# Inferring a hydrogenic 1s state from its variational and mixed radii

## The model and the data

**Lecturer:** One electron is bound to a fixed donor of charge $Ze$ in a model semiconductor with an isotropic parabolic band. The assumed parameters of the model are an effective mass $m^{\ast}$ of 0.2 electron masses and a relative permittivity $\kappa$ of 10. Let $a_0$ be the Bohr radius and $E_h$ the hartree. We measure lengths in $a^{\ast}=a_0\kappa m_e/m^{\ast}$, which is 2.65 nm, and energies in $E^{\ast}=E_h m^{\ast}/(m_e\kappa^2)$, which is 54.4 meV. In these units

$$H=-\tfrac12\nabla^2-\frac{Z}{r},$$

the Hamiltonian of a hydrogenic atom in atomic units. Its ground state is $\phi_0\propto e^{-Zr}$, with energy $E_0=-Z^2/2$.

A quantum Monte Carlo calculation on this system uses the trial function $\psi_T=e^{-\zeta r}$ with $\zeta>0$. I am keeping both $Z$ and $\zeta$ from you. You get four results, made for this exercise and rounded as data are.

| Quantity | Symbol | Value | Standard error |
|---|---|---|---|
| Mean radius, variational run | $R_V$ | 1.6668 | 0.0003 |
| Mean radius, diffusion run | $R_M$ | 1.5788 | 0.0004 |
| Energy, variational run | $E_V$ | −0.49501 | 0.00003 |
| Energy, diffusion run | $E_M$ | −0.49998 | 0.00004 |

Take them to come from four independent runs, so that their errors are uncorrelated, and to be free of systematic error. Treat $Z$ as a positive real number. Find $Z$, $\zeta$ and the ground-state mean radius $R_0$, each with its standard error.

**Student:** The diffusion run projects onto the ground state. Why isn't $R_M$ already the radius you want?

**Lecturer:** Because of the weight it samples. The variational run samples $\psi_T^2$. For the diffusion run our premise is that the projection is complete and that the sampled weight is the product $\psi_T\phi_0$. Averaging $A\psi_T/\psi_T$ over these weights gives the variational and the mixed estimator of an observable $A$:

$$A_V=\frac{\langle\psi_T|A|\psi_T\rangle}{\langle\psi_T|\psi_T\rangle},\qquad A_M=\frac{\langle\phi_0|A|\psi_T\rangle}{\langle\phi_0|\psi_T\rangle}.$$

For $A=H$, let the operator act to the left. You get $E_M=E_0$ whatever $\zeta$ is. But $\phi_0$ is not an eigenfunction of $r$, so that step is not available for the radius.

**Student:** Then I'll remove the trial function by extrapolation, without any model. I write $\psi_T\propto\phi_0+\epsilon\chi$, with $\phi_0$ and $\chi$ real, normalised and orthogonal. For a real Hermitian $A$ I call the matrix elements $A_{00}$, $A_{01}$ and $A_{11}$, where 0 stands for $\phi_0$ and 1 for $\chi$, and take them finite with $A_{00}\neq0$. Then

$$A_V=\frac{A_{00}+2\epsilon A_{01}+\epsilon^2A_{11}}{1+\epsilon^2},\qquad A_M=A_{00}+\epsilon A_{01}.$$

The first-order error of $A_V$ is twice that of $A_M$. It cancels in the linear form and in the ratio form:

$$A_{\rm lin}=2A_M-A_V=A_{00}-\epsilon^2(A_{11}-A_{00})+O(\epsilon^3),$$

$$A_{\rm rat}=\frac{A_M^2}{A_V}=A_{\rm lin}+\frac{(A_M-A_V)^2}{A_V}.$$

Your data give $R_{\rm lin}$ = 1.4908 and $R_{\rm rat}$ = 1.4954. Why not quote the midpoint, with half the gap as the uncertainty?

**Lecturer:** That would suppose that $R_0$ lies between them. Your last identity shows that the gap is set by $(A_M-A_V)^2$, which to leading order is $\epsilon^2A_{01}^2$. The term $\epsilon^2(A_{11}-A_{00})$ is common to both forms and drops out of the gap. In our model we can calculate the whole error, so let us see where $R_0$ lies.

## From parameters to data

**Lecturer:** All three weights, $\psi_T^2$, $\psi_T\phi_0$ and $\phi_0^2$, have the form $e^{-ar}$, with $a=2\zeta$, $Z+\zeta$ and $2Z$ respectively. From $\int_0^\infty r^ke^{-ar}\,dr=k!/a^{k+1}$ we obtain, for integer $n\ge-2$,

$$\langle r^n\rangle_a=\frac{\int_0^\infty r^{n+2}e^{-ar}\,dr}{\int_0^\infty r^2e^{-ar}\,dr}=\frac{(n+2)!}{2a^n}.\tag{1}$$

With $n=1$ this is $3/a$, so

$$R_V=\frac{3}{2\zeta},\qquad R_M=\frac{3}{Z+\zeta},\qquad R_0=\frac{3}{2Z}.\tag{2}$$

Now put $\zeta=Z(1+d)$, where the mismatch $d$ is greater than $-1$. Define the relative bias of an estimator $X$ as $b_X=R_X/R_0-1$, evaluated without statistical noise.

**Student:** I have $R_V/R_0=1/(1+d)$ and $R_M/R_0=2/(2+d)$. Therefore

$$b_V=-\frac{d}{1+d}=-d+O(d^2),\qquad b_M=-\frac{d}{2+d}=-\frac d2+O(d^2).\tag{3}$$

For the extrapolations I get $R_{\rm lin}/R_0=(2+3d)/[(1+d)(2+d)]$ and $R_{\rm rat}/R_0=4(1+d)/(2+d)^2$. Subtracting 1 from each gives

$$b_{\rm lin}=-\frac{d^2}{(1+d)(2+d)}=-\frac{d^2}{2}+O(d^3),\qquad b_{\rm rat}=-\frac{d^2}{(2+d)^2}=-\frac{d^2}{4}+O(d^3).\tag{4}$$

Both are negative, whichever sign $d$ has.

**Lecturer:** And since $1+d<2+d$, the order is $R_{\rm lin}<R_{\rm rat}<R_0$ for every $d\neq0$. Your interval misses the answer. From (4), the distance by which it misses is

$$R_0-R_{\rm rat}=(1+d)\,(R_{\rm rat}-R_{\rm lin}),$$

which for small $|d|$ is about the full width of the interval.

**Student:** How does that compare with the error of the variational energy?

**Lecturer:** Since $|\nabla\psi_T|=\zeta\psi_T$, the kinetic energy is $\zeta^2/2$. Equation (1) with $n=-1$ gives $\langle1/r\rangle=\zeta$ for the variational weight. Hence

$$E_V=\frac{\zeta^2}{2}-Z\zeta=E_0+\frac{Z^2d^2}{2},\qquad\frac{E_V-E_0}{|E_0|}=d^2.\tag{5}$$

The unextrapolated radii are wrong at first order in $d$. The extrapolated radii are wrong at second order, as the variational energy is.

## From data to parameters

**Student:** Then I'll invert (2). The variational radius gives $\zeta$, and the mixed radius gives $Z+\zeta$:

$$\zeta=\frac{3}{2R_V},\qquad Z=\frac{3}{R_M}-\frac{3}{2R_V},\qquad d=\frac{2(R_M-R_V)}{2R_V-R_M}.\tag{6}$$

The solution is unique, and it has $Z>0$ provided that $0<R_M<2R_V$. Your radii meet that condition. Putting $Z$ into $R_0=3/(2Z)$ gives

$$\frac{1}{R_0}=\frac{2}{R_M}-\frac{1}{R_V}.\tag{7}$$

The numbers are $\zeta$ = 0.89993, $Z$ = 1.00025, $d$ = -0.10030 and $R_0$ = 1.49963. But a donor's charge should be a whole number, and this $Z$ isn't one.

**Lecturer:** Whether it differs from a whole number is a question about its standard error, which we have yet to derive.

## How the errors carry through

**Lecturer:** Let the two radii shift by the small relative amounts $\eta_V=\delta R_V/R_V$ and $\eta_M=\delta R_M/R_M$. Their standard deviations are $s_V=\sigma_V/R_V$ and $s_M=\sigma_M/R_M$, where $\sigma_V$ and $\sigma_M$ are the standard errors of the radii in the table. We work to first order in the shifts. By (2), $\zeta$ is inversely proportional to $R_V$, and $Z+\zeta$ to $R_M$, so

$$\delta\zeta=-\zeta\,\eta_V,\qquad\delta Z=\zeta\,\eta_V-(Z+\zeta)\,\eta_M.$$

Multiply these out and average. The product $\eta_V\eta_M$ averages to zero because the runs are independent, which leaves

$$\sigma_\zeta=\zeta s_V,\qquad\sigma_Z^2=\zeta^2s_V^2+(Z+\zeta)^2s_M^2,\qquad\operatorname{cov}(Z,\zeta)=-\zeta^2s_V^2.\tag{8}$$

**Student:** That makes $\sigma_\zeta$ = 0.00016 and $\sigma_Z$ = 0.00051. So $Z$ lies 0.49 standard errors from 1, and the data are consistent with a singly charged donor. Next, $1+d=\zeta/Z$ is a quotient. I add the relative errors of $\zeta$ and $Z$ in quadrature and get a standard error of 0.00048 for $d$.

**Lecturer:** That rule requires uncorrelated errors. By (8), your two parameters have the correlation coefficient $-\sigma_\zeta/\sigma_Z$, which is −0.32. An upward fluctuation of $R_V$ lowers $\zeta$ and raises $Z$, and both changes lower the quotient. Go back to the independent shifts:

$$\delta d=(1+d)\left(\frac{\delta\zeta}{\zeta}-\frac{\delta Z}{Z}\right)=(1+d)(2+d)(\eta_M-\eta_V).$$

It follows that

$$\sigma_d=(1+d)(2+d)\sqrt{s_V^2+s_M^2}.\tag{9}$$

This gives 0.00053, which is larger than your value. Notice also that a common scale error in both radii, $\eta_M=\eta_V$, leaves $d$ unchanged.

**Student:** I'll treat the three estimates of the radius the same way. Their shifts are

$$\frac{\delta R_0}{R_0}=(2+d)\eta_M-(1+d)\eta_V,\qquad\delta R_{\rm lin}=2\,\delta R_M-\delta R_V,\qquad\frac{\delta R_{\rm rat}}{R_{\rm rat}}=2\eta_M-\eta_V,$$

and so their standard errors are

$$\sigma_0=R_0\sqrt{(2+d)^2s_M^2+(1+d)^2s_V^2},$$

$$\sigma_{\rm lin}=\sqrt{4\sigma_M^2+\sigma_V^2},\qquad\sigma_{\rm rat}=R_{\rm rat}\sqrt{4s_M^2+s_V^2}.\tag{10}$$

I find $\sigma_0$ = 0.00076, $\sigma_{\rm lin}$ = 0.00085 and $\sigma_{\rm rat}$ = 0.00080. The linear form has 2.14 times the standard error of the mixed radius, so cancelling the first-order bias has raised the noise.

## Closing the test

**Student:** I still object that we have tested nothing. We fitted two parameters to two numbers. Any pair of radii with $0<R_M<2R_V$ would satisfy (4) identically, if I took $d$ from (6) and $R_0$ from (7).

**Lecturer:** Correct. A test needs data that did not enter the fit, and we have not used the energies. From $E_M=-Z^2/2$ and (5) they give a second determination, which I mark with the subscript $E$:

$$Z_E=\sqrt{-2E_M},\qquad R_E=\frac{3}{2Z_E},\qquad d_E^2=1-\frac{E_V}{E_M}.\tag{11}$$

Here $R_E$ is a value of the ground-state radius that owes nothing to the sampled radii.

**Student:** But (11) gives the square of the mismatch. The exponents 0.9003 and 1.0997 fit the energies equally well.

**Lecturer:** The radii decide between them. By (6), $d$ has the sign of $R_M-R_V$, and that difference is negative by 176 of its standard errors. We take the negative root and borrow nothing else from the radii.

For the errors, write $u_V=\delta E_V/E_V$ and $u_M=\delta E_M/E_M$. Their standard deviations $t_V$ and $t_M$ are the tabulated standard errors divided by $|E_V|$ and $|E_M|$. Differentiating (11) gives

$$\frac{\delta Z_E}{Z_E}=-\frac{\delta R_E}{R_E}=\frac{u_M}{2},\qquad\delta d_E=k\,(u_M-u_V),\qquad k=\frac{1-d_E^2}{2d_E}.\tag{12}$$

So $Z_E$ and $R_E$ have the relative standard error $t_M/2$, and $d_E$ has the standard error $|k|\sqrt{t_V^2+t_M^2}$.

**Student:** That $k$ diverges as the trial function approaches the ground state.

**Lecturer:** It does, because the energy is stationary at $d=0$. Linearising the square root requires the standard error of $d_E^2$ to be small compared with $d_E^2$ itself, and here it is 1.0 per cent of it. Equation (9) has no such divergence, since the radii respond to $d$ at first order. Now compare the two determinations. They are independent, so the variance of each difference is the sum of the two variances.

| Parameter | From the radii | From the energies | Difference over its standard error |
|---|---|---|---|
| $Z$ | 1.00025 ± 0.00051 | 0.99998 ± 0.00004 | 0.53 |
| $d$ | -0.10030 ± 0.00053 | -0.09970 ± 0.00050 | -0.82 |

**Student:** Each pair agrees within one standard error. The reference radius is $R_E$ = 1.50003 ± 0.00006. I can now form an observed bias $B_X=R_X/R_E-1$ for each estimator and compare it with (3) and (4) at $d=d_E$. But both sides of that comparison contain $E_M$, so their errors are correlated again.

**Lecturer:** Then propagate the residual $D_X=B_X-b_X(d_E)$ as a single quantity. With $b_X'$ the derivative of $b_X$ at $d_E$, equation (12) gives

$$\delta D_X=\frac{\delta R_X}{R_E}+\left(\frac{1+B_X}{2}-kb_X'\right)u_M+kb_X'\,u_V.$$

The three terms are independent. With $\sigma_X$ the standard error of $R_X$,

$$\sigma^2(D_X)=\frac{\sigma_X^2}{R_E^2}+\left(\frac{1+B_X}{2}-kb_X'\right)^2t_M^2+(kb_X')^2\,t_V^2.\tag{13}$$

The derivatives are $b_V'=-1/(1+d)^2$, $b_M'=-2/(2+d)^2$, $b_{\rm lin}'=2b_M'-b_V'$ and $b_{\rm rat}'=-4d/(2+d)^3$. Here is the result, with the biases in per cent.

| Estimator | Observed $B_X$ | Closed form $b_X(d_E)$ | Leading term in $d_E$ | $D_X/\sigma(D_X)$ |
|---|---|---|---|---|
| Variational | 11.118 | 11.074 | 9.970 | 0.71 |
| Mixed | 5.251 | 5.247 | 4.985 | 0.13 |
| Linear | -0.615 | -0.581 | -0.497 | -0.59 |
| Ratio | -0.306 | -0.275 | -0.249 | -0.56 |

Every residual is smaller than its standard error. The four rows share data, and four data less two parameters leave two independent checks. For comparison, the relative error of the variational energy, $d_E^2$, is 0.994 per cent.

**Student:** Agreement would be empty if the extrapolated biases were lost in the noise. Are they resolved?

**Lecturer:** Divide $R_E-R_X$ by the standard errors of the two radii added in quadrature. The linear form lies 10.8 standard errors below $R_E$, and the ratio form 5.7. Both second-order biases are resolved, with the sign that (4) predicts.

**Student:** Suppose your premise about systematic errors fails, and $R_M$ is too high by an offset $\Delta$. Then $R_{\rm lin}$ rises by $2\Delta$. An offset of 0.0046 would put it on top of $R_E$, and I would conclude that the linear form has no bias.

**Lecturer:** The same offset enters (6), where it changes $Z$ by $-3\Delta/R_M^2$ to first order. With your value of $\Delta$, the radii would give $Z$ = 0.9947, which is 10 standard errors below $Z_E$. The comparison of the two charges would expose it.

## What carries over

**Student:** At least I can conclude that the ratio form beats the linear form. And (7) beats both, since it has no bias at all. Why not use the reciprocal form $A_{\rm rec}=(2/A_M-1/A_V)^{-1}$ for every observable?

**Lecturer:** Try it on other powers of $r$. By (1), for $A=r^n$ we have $A_V/A_{00}=(1+d)^{-n}$ and $A_M/A_{00}=(1+d/2)^{-n}$. Expanding gives

$$\frac{A_{\rm lin}}{A_{00}}-1=-\frac{n(n+1)}{4}d^2+O(d^3),\qquad\frac{A_{\rm rat}}{A_{00}}-1=-\frac n4d^2+O(d^3).\tag{14}$$

Now take $n=-1$, which gives the potential energy up to the factor $-Z$.

**Student:** Then $A_V=\zeta$ and $A_M=(Z+\zeta)/2$. The linear form returns $Z$, the ground-state value, for every $\zeta$. The ratio form has the relative bias $d^2/[4(1+d)]$, which is 0.28 per cent at the mismatch inferred from the radii. The reciprocal form, for $d>-2/3$, has $d^2/(2+3d)$, which is 0.59 per cent. The ranking is reversed.

**Lecturer:** The reason is that the mixed exponent $Z+\zeta$ is the arithmetic mean of $2\zeta$ and $2Z$. Linear extrapolation therefore has no bias for a quantity that is linear in $a$. Both $\langle1/r\rangle_a=a/2$ and $1/\langle r\rangle_a=a/3$ are such quantities. Equation (7) follows from the exponential form of the two functions, whereas your cancellation of the first order did not use that form.

**Student:** One more objection. Extrapolation raised the noise. For a good enough trial function, wouldn't I be better off with $R_M$ as it stands?

**Lecturer:** Compare the mean squared errors, each the squared bias plus the variance, holding $\sigma_V$ and $\sigma_M$ fixed as $d$ varies. They are $R_0^2b_M^2+\sigma_M^2$ for the mixed radius and $R_0^2b_{\rm lin}^2+4\sigma_M^2+\sigma_V^2$ for the linear form. The linear form wins when

$$R_0^2\,(b_M^2-b_{\rm lin}^2)>3\sigma_M^2+\sigma_V^2.$$

To leading order in $d$ this means $|d|>d_1$. There is a second threshold $d_2$, above which the remaining bias $R_0|b_{\rm lin}|$ exceeds $\sigma_{\rm lin}$. To leading order the two are

$$d_1=\frac{2\sqrt{3\sigma_M^2+\sigma_V^2}}{R_0},\qquad d_2=\sqrt{\frac{2\sigma_{\rm lin}}{R_0}}.\tag{15}$$

Our data give $d_1$ = 0.0010 and $d_2$ = 0.0338. Solving the same two conditions with the closed forms (3) and (4), for small negative $d$, puts the thresholds at -0.0010 and -0.0329.

**Student:** So below $d_1$ I should keep the mixed radius. Between $d_1$ and $d_2$ the linear form is better, and its bias is smaller than its standard error. Our $|d|$ is above $d_2$: extrapolation lowers the root-mean-square error from 0.079 to 0.0089, but the statistical error bar understates what is left.

The mixed radius and the linear form trade places when I plot their root-mean-square errors against $|d|$, using (3) and (4) for negative $d$ and holding $R_0$, $\sigma_V$ and $\sigma_M$ at our values. For the smallest mismatches the curves level off at $\sigma_M$ = 0.0004 and $\sigma_{\rm lin}$ = 0.00085, so the mixed radius is better until they cross near $d_1$. The linear form stays close to its noise floor until $|d|$ approaches $d_2$, and at our $|d|$ = 0.10 both errors are dominated by bias.

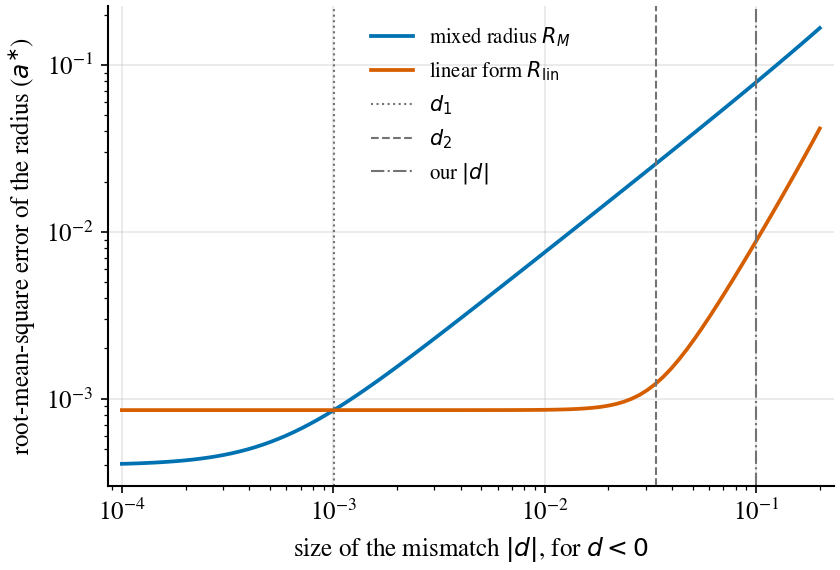

## The answer

**Student:** From the radii, then, I report $Z$ = 1.00025 ± 0.00051 and $\zeta$ = 0.89993 ± 0.00016, with the correlation coefficient −0.32, and $R_0$ = 1.49963 ± 0.00076. With the assumed mass and permittivity, the model donor has a mean radius of 3.9678 ± 0.0020 nm. The energies give the more precise value 3.9689 ± 0.0002 nm. These results rest on the hydrogenic Hamiltonian, a single-exponential trial function, a mixed weight equal to $\psi_T\phi_0$, and uncorrelated errors propagated to first order.

**Lecturer:** The data were made from (2), (5) and $E_M=E_0$ with $Z$ = 1 and $\zeta$ = 0.9, each value displaced by less than its standard error. You have recovered both parameters within one standard error. At those parameters, $d$ = -0.1, and the relative biases of the radius are 11.11 per cent for the variational estimator, 5.26 per cent for the mixed estimator, -0.585 per cent for the linear form and -0.277 per cent for the ratio form, against 1.00 per cent for the variational energy.